Two one-dimensional model crystals have the same lattice period and a weak cosine potential. Each is cut through a potential well and faces a vacuum step, which binds one surface state close to mid-gap. The states, calculated in the two-wave approximation, are Fourier-analysed along the surface normal. Find the gap of crystal X without using any energy measured on it.

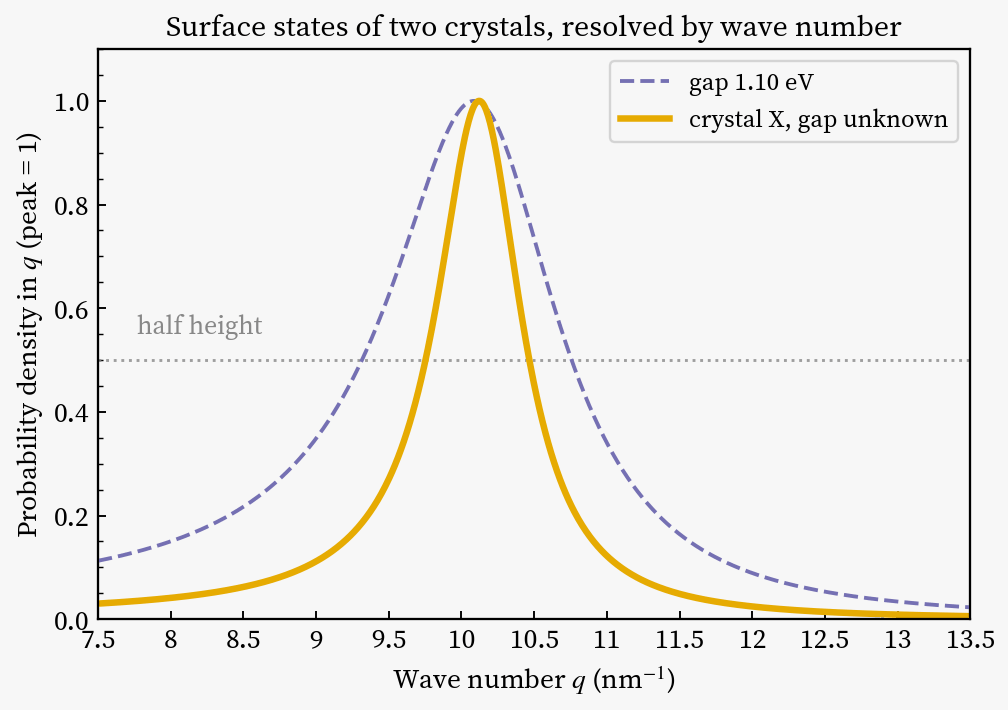

**From gap to width.** Inside the crystal the state is $\psi\propto e^{-\kappa x}\cos(k_0x+\varphi)$, with $x$ the depth, $\kappa$ the decay constant, $\varphi$ a phase and $k_0$ the zone-edge wave number. Near $q=k_0$ its density in $q$ is approximately

$$|\tilde\psi(q)|^2\propto\frac{1}{(q-k_0)^2+\kappa^2},$$

so the full width at half height is $\Delta q\simeq2\kappa$. At mid-gap, two-wave mixing gives $\kappa=mE_g/(2\hbar^2k_0)$, where $m$ is the free-electron mass and $E_g$ the gap. Hence

$$E_g\simeq\frac{\hbar^2k_0}{m}\,\Delta q .$$

**Calibrate.** The peaks nearly coincide, as the shared $k_0$ requires, so the gaps scale as the widths. Measure the dashed curve along the dotted line and call the result $\Delta q_{\rm ref}$. The yellow curve crosses the same line at about 9.75 and 10.47 nm⁻¹, giving $\Delta q_X\approx0.72$ nm⁻¹. Then

$$E_{g,X}=1.10\ \text{eV}\times\frac{\Delta q_X}{\Delta q_{\rm ref}} .$$

**Check without the reference.** With $\hbar^2/m=0.0762$ eV nm² and $k_0\approx10.1$ nm⁻¹ from the peak position,

$$E_{g,X}\approx0.0762\times10.1\times0.72\approx0.55\ \text{eV}.$$

Your ratio should agree within reading error.

**Why half height?** The wings are lopsided: the wave's vacuum tail adds to the crystal amplitude below the peak and opposes it above. This shifts both half-height crossings the same way and largely cancels in their separation.

**How much rests on mid-gap?** For a level displaced by $\varepsilon$ from mid-gap, the width carries a factor $\sqrt{1-(2\varepsilon/E_g)^2}$. A displacement of a tenth of the gap costs only 2%. Near a gap edge the peak narrows towards zero width, and the formula then gives only a lower bound on $E_g$.